# Surface Dirac Hamiltonian of the four-band Bi₂Se₃ model

**Lecturer:** Take two orbitals of opposite parity, each a Kramers doublet. Pauli matrices $\tau$ act on the orbital index and $\sigma$ on the doublet index. The $z$ axis is the threefold axis, normal to the (111) planes in rhombohedral indexing. The premise is the bulk Hamiltonian
$$H=\varepsilon(\mathbf k)+\mathcal M(\mathbf k)\,\tau_z+\tau_x\sum_i A_ik_i\sigma_i ,$$
$$\varepsilon=C+\sum_i D_ik_i^2,\qquad \mathcal M=M-\sum_i B_ik_i^2,$$
with $i=x,y,z$. Uniaxial symmetry sets $A_z=A_1$, $A_x=A_y=A_2$, and likewise for $B$ and $D$. I take $A_i>0$ and $|D_i|<B_i$.

The crystal fills the half-space $r>0$, where $r$ is the coordinate along one axis $n$. The boundary condition is $\psi=0$ at $r=0$. The momenta $k_p$ along the two other axes are conserved, and $k_n=-i\partial_r$.

**Student:** Why a general axis $n$? I asked about the (111) surface.

**Lecturer:** The algebra uses only that $\sigma_n$ anticommutes with the other two Pauli matrices. One derivation then covers $n=z$, the (111) surface, and $n=x$, a side surface.

## Bound states at zero surface momentum

**Lecturer:** Set $k_p=0$. Then $\sigma_n$ is conserved, with eigenvalue $s=\pm1$, and two components remain. An exponential $e^{-\lambda r}$ replaces $k_n$ by $i\lambda$ and solves the equation if
$$(C-E-D_n\lambda^2)^2-(M+B_n\lambda^2)^2+A_n^2\lambda^2=0 .$$
This is quadratic in $\lambda^2$, with leading coefficient $D_n^2-B_n^2\neq0$. The roots come in pairs $\pm\lambda$, so at most two of them decay into the crystal.

**Student:** Each exponential has its own spinor. You can't assume a common one.

**Lecturer:** The wall enforces it. For distinct exponents, $\psi=v_1e^{-\lambda_1r}+v_2e^{-\lambda_2r}$ and $\psi(0)=0$ give $v_2=-v_1$. For a double root, $\psi=(v+rw)e^{-\lambda r}$ and the wall gives $v=0$. Either way $\psi=\chi f(r)$ with a constant spinor $\chi$, $f(0)=0$, and
$$f''+\mu f'+\kappa f=0,\qquad \mu=\lambda_1+\lambda_2,\quad \kappa=\lambda_1\lambda_2 .$$
Write $W=D_n-B_n\tau_z$. Inserting $-f''=\mu f'+\kappa f$ into $H\psi=E\psi$ gives
$$\big[\mu W-iA_ns\tau_x\big]\chi f'+\big[\kappa W+C-E+M\tau_z\big]\chi f=0 .$$

**Student:** That is one equation, and you want two.

**Lecturer:** The functions $f$ and $f'$ are linearly independent: if $f'=cf$, then $f\propto e^{cr}$, which cannot vanish at the wall. Both brackets therefore annihilate $\chi$.

The first bracket needs zero determinant, $\mu^2(D_n^2-B_n^2)+A_n^2=0$. Decay requires a positive real part of $\mu$, so
$$\mu=\frac{A_n}{\sqrt{B_n^2-D_n^2}} .$$
Its upper row fixes the ratio of lower to upper component as $is\rho$, with
$$\rho=\frac{\mu(B_n-D_n)}{A_n}=\sqrt{\frac{B_n-D_n}{B_n+D_n}} .$$
Both values of $s$ are contained in one formula, where $u$ is any normalized two-component spinor:
$$\chi=\frac{1}{\sqrt{1+\rho^2}}\begin{pmatrix}u\\ i\rho\,\sigma_nu\end{pmatrix}.$$

The second bracket is diagonal, and both orbital components of $\chi$ are nonzero. Hence
$$\kappa(D_n-B_n)+C-E+M=0,\qquad \kappa(D_n+B_n)+C-E-M=0 .$$
Their difference and sum give
$$\kappa=\frac{M}{B_n},\qquad E=C+\frac{D_nM}{B_n}.$$

**Student:** And the condition for existence?

**Lecturer:** The exponents solve $\lambda^2-\mu\lambda+\kappa=0$ with $\mu>0$. For $\kappa>0$ both roots have positive real part. For $\kappa\le0$ one root is zero or negative. So, under the stated premise $|D_n|<B_n$, the pair of bound states exists exactly when $M/B_n>0$.

## Projection

**Lecturer:** Now restore $k_p$. The added terms are
$$\sum_p(D_p-B_p\tau_z)k_p^2+\tau_xS,\qquad S=\sum_pA_pk_p\sigma_p .$$
Project them on the doublet and read the result as a matrix acting on $u$. The mass matrix gives
$$\tau_z\;\to\;\frac{1-\rho^2}{1+\rho^2}=\frac{D_n}{B_n}.$$
For the linear term, the two off-diagonal orbital blocks add:
$$\tau_xS\;\to\;\frac{i\rho\,(S\sigma_n-\sigma_nS)}{1+\rho^2}=\frac{2\rho}{1+\rho^2}\,T,\qquad T=iS\sigma_n ,$$
because $S$ and $\sigma_n$ anticommute. Inserting $\rho$ gives $2\rho/(1+\rho^2)=\sqrt{1-D_n^2/B_n^2}$. The projected Hamiltonian is
$$H_{\rm s}=C+\frac{D_nM}{B_n}+\sum_p\Big(D_p-\frac{B_pD_n}{B_n}\Big)k_p^2+\sqrt{1-\frac{D_n^2}{B_n^2}}\;T .$$

**Student:** I don't accept the quadratic term. The operator $\tau_xS$ is linear in $k_p$ and can couple the doublet to other states. Second-order perturbation theory could give another $k_p^2$ term.

**Lecturer:** Then solve the problem at finite $k_p$ without perturbation theory. Keep the same form of $\chi$, and choose $u$ as an eigenvector, $Tu=\theta u$. Since $T^2=S^2$,
$$\theta=\pm\sqrt{\sum_pA_p^2k_p^2}.$$
Let $f$ obey the same differential equation with the same $\mu$ but a new $\kappa$. The bracket multiplying $f'$ still annihilates $\chi$. The one multiplying $f$ becomes
$$\big[\alpha+\beta\tau_z+\tau_xS\big]\chi=0,$$
$$\alpha=C+\sum_pD_pk_p^2-E+\kappa D_n,\qquad \beta=M-\sum_pB_pk_p^2-\kappa B_n .$$
Its upper row reads $(\alpha+\beta)u+\rho Tu=0$. Its lower row, multiplied by $-i\sigma_n$, reads $(\alpha-\beta)\rho u+Tu=0$. Therefore
$$\alpha+\beta=-\rho\theta,\qquad \alpha-\beta=-\frac{\theta}{\rho},$$
and, with the value of $\rho$,
$$\alpha=-\frac{B_n\theta}{\sqrt{B_n^2-D_n^2}},\qquad \beta=\frac{D_n\theta}{\sqrt{B_n^2-D_n^2}} .$$

**Student:** Two equations, and the unknowns are $\kappa$ and $E$.

**Lecturer:** Yes. The definition of $\beta$ gives
$$\kappa=\frac{1}{B_n}\Big(M-\sum_pB_pk_p^2-\frac{D_n\theta}{\sqrt{B_n^2-D_n^2}}\Big).$$
Put this into $E=C+\sum_pD_pk_p^2+\kappa D_n-\alpha$. The terms in $\theta$ combine to
$$\frac{\theta}{\sqrt{B_n^2-D_n^2}}\Big(B_n-\frac{D_n^2}{B_n}\Big)=\theta\sqrt{1-\frac{D_n^2}{B_n^2}} ,$$
and the rest is the scalar part of $H_{\rm s}$. So $E$ is an eigenvalue of $H_{\rm s}$, with eigenvector $u$. Within the half-space model no second-order correction is missing. The state decays as long as $\kappa>0$, which is the existence condition at finite momentum.

## The (111) surface

**Lecturer:** Set $n=z$. Then $S=A_2(k_x\sigma_x+k_y\sigma_y)$. With $\sigma_x\sigma_z=-i\sigma_y$ and $\sigma_y\sigma_z=i\sigma_x$,
$$T=A_2(k_x\sigma_y-k_y\sigma_x)=A_2(\mathbf k\times\boldsymbol\sigma)_z .$$
With $k^2=k_x^2+k_y^2$ the surface Hamiltonian is
$$\boxed{H_{111}=C+\frac{D_1M}{B_1}+\Big(D_2-\frac{B_2D_1}{B_1}\Big)k^2+A_2\sqrt{1-\frac{D_1^2}{B_1^2}}\,(\mathbf k\times\boldsymbol\sigma)_z}$$

**Student:** Is the sign of the last term a property of the crystal?

**Lecturer:** It belongs to the face with the crystal at $z>0$. For a crystal at $z<0$ the decaying function is $e^{+\lambda z}$. This replaces $\mu$ by $-\mu$, hence $\rho$ by $-\rho$, and the last term changes sign. In both cases $\boldsymbol\sigma$ acts on $u$, the doublet index of the upper orbital component.

## The side surface

**Student:** For a side face, can I rotate $H_{111}$ and exchange $A_1$ with $A_2$?

**Lecturer:** That would miss the change in $D_n/B_n$. Set $n=x$ in the general result, with the crystal at $x>0$. Now $S=A_2k_y\sigma_y+A_1k_z\sigma_z$. With $\sigma_y\sigma_x=-i\sigma_z$ and $\sigma_z\sigma_x=i\sigma_y$,
$$T=A_2k_y\sigma_z-A_1k_z\sigma_y .$$
The coefficient of $k_y^2$ is $D_2-B_2D_2/B_2=0$. What remains is
$$\boxed{H_{\rm side}=C+\frac{D_2M}{B_2}+\Big(D_1-\frac{B_1D_2}{B_2}\Big)k_z^2+\sqrt{1-\frac{D_2^2}{B_2^2}}\,(A_2k_y\sigma_z-A_1k_z\sigma_y)}$$
The velocities at the Dirac point are
$$v_y=\frac{A_2}{\hbar}\sqrt{1-\frac{D_2^2}{B_2^2}},\qquad v_z=\frac{A_1}{\hbar}\sqrt{1-\frac{D_2^2}{B_2^2}},$$
so their ratio is $v_y/v_z=A_2/A_1$.

## Numbers for a side surface

**Lecturer:** For the band gap of Bi₂Se₃ take the compiled value 0.3 eV (Park 2016). The other parameters are assumed, so the results belong to the model:

| Direction | $A$ (eV Å) | $B$ (eV Å²) | $D$ (eV Å²) |
|---|---|---|---|
| $z$ (index 1) | 2 | 10 | 1 |
| $x,y$ (index 2) | 4 | 25 | 10 |

Energies are measured from $C$.

**Student:** You are about to set $M$ to half the gap. Why should the band edges lie at $\mathbf k=0$?

**Lecturer:** The matrices $\tau_z$ and $\tau_x\sigma_i$ anticommute pairwise, so the bulk bands are $\varepsilon\pm R$ with $R^2=\mathcal M^2+\sum_iA_i^2k_i^2$. Let $b=\sum_iB_ik_i^2$ and $d=\sum_iD_ik_i^2$. The upper band stays at or above $C+M$ if $R\ge M-d$. This is immediate for $M-d<0$. Otherwise compare squares:
$$R^2-(M-d)^2=\sum_i\big[A_i^2-2M(B_i-D_i)\big]k_i^2+b^2-d^2 .$$
The right side is nonnegative if $A_i^2>2M(B_i+|D_i|)$, since $|D_i|<B_i$ makes $b^2\ge d^2$. Reversing the sign of every $D_i$ proves that the lower band stays at or below $C-M$. The chosen parameters satisfy these inequalities, so the gap is $2M$ and $M=$ 0.150 eV.

**Student:** Then the Dirac point should sit in the middle of the gap.

**Lecturer:** The scalar term shifts it by $D_2M/B_2=$ 60 meV above the middle. The square-root factor is 0.917, and the velocities are $v_y=$ 5.57 × 10⁵ m/s and $v_z=$ 2.78 × 10⁵ m/s. The coefficient of $k_z^2$ is −3 eV Å².

At the Dirac point the two exponents are real, and the slower one gives an amplitude decay length $1/\lambda$ of 2.13 nm.

Now choose a surface momentum of magnitude 0.02 Å⁻¹, first along $y$, then along $z$. The eigenvalues of $H_{\rm side}$ are:

| Momentum along | Lower branch (meV) | Upper branch (meV) |
|---|---|---|
| $y$ | −13.3 | 133 |
| $z$ | 22.1 | 95.5 |

**Student:** Are these four still bound states?

**Lecturer:** For each of them the finite-momentum formula gives $\kappa>0$, so each decays into the crystal. All four energies also lie between the bulk edges at $-M$ and $+M$. Along $y$ the two branches are separated by 147 meV, along $z$ by 73.3 meV. The ratio of these separations is $A_2/A_1=$ 2, the anisotropy of the side-surface Dirac cone.

Momentum along $y$ separates the two branches 2 times as far as momentum of the same magnitude along $z$. The plot shows this with the eigenvalues of $H_{\rm side}$ for the parameters in the table and $M=$ 0.150 eV, the other momentum component being zero. All four curves start from the Dirac point, 60 meV above the middle of the gap.

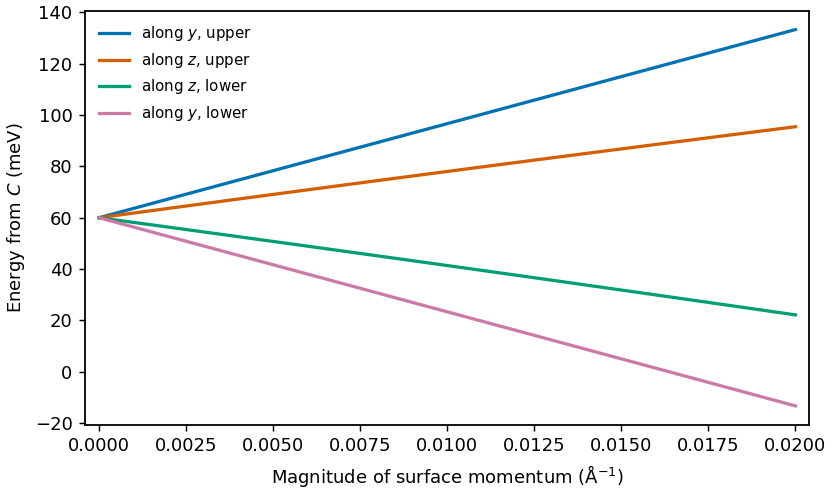

